# An electron layer given more room

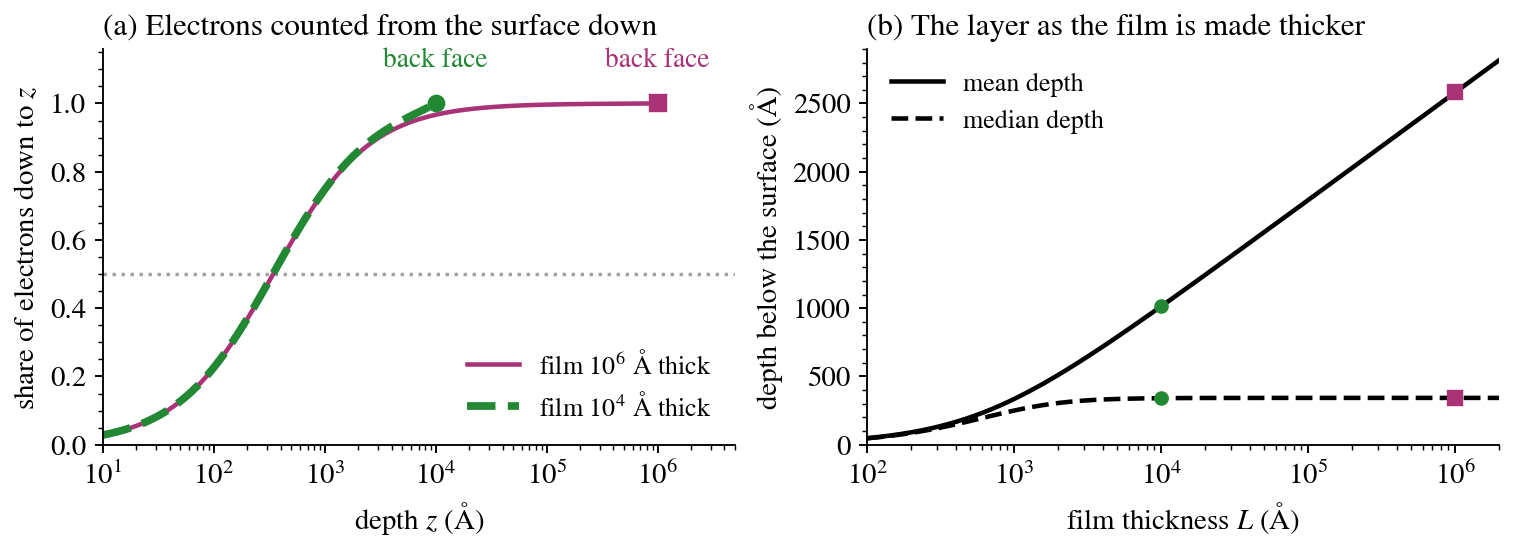

Follow a fixed number of electrons, drawn to a gated surface at 300 K, as their semiconductor film thickens. The model treats them as a classical gas in its own average field.

## The half that stays

1. **Start at the left of (b).** Mean and median are both nearly half the thickness. Across this film the potential energy changes by only 0.3 of the thermal energy, so the density falls by just a quarter.

2. **Move right until the dashed curve levels off.** Then find where both curves in (a) cross the dotted line. The extra room is now filled only by the sparse tail, so the median depth $b$ stays put.

## The few that leave

3. **Follow the solid line from green circle to magenta square.** It climbs about 1600 Å in two decades, or 800 Å per decade. Divide by $\ln 10\approx2.3$: about 350 Å. Look for that height on the dashed curve.

4. **The match has a reason.** Shallower electrons screen the gate, leaving a net pull proportional to the number still deeper. This fades with depth $z$, so the tail thins as $b/z^2$ per electron. Each decade then adds $\int z\,(b/z^2)\,dz=b\ln10$ to the mean: a tenth as many electrons, ten times as deep.

In real material, dopants or thermally generated carriers end this tail, and the climb with it.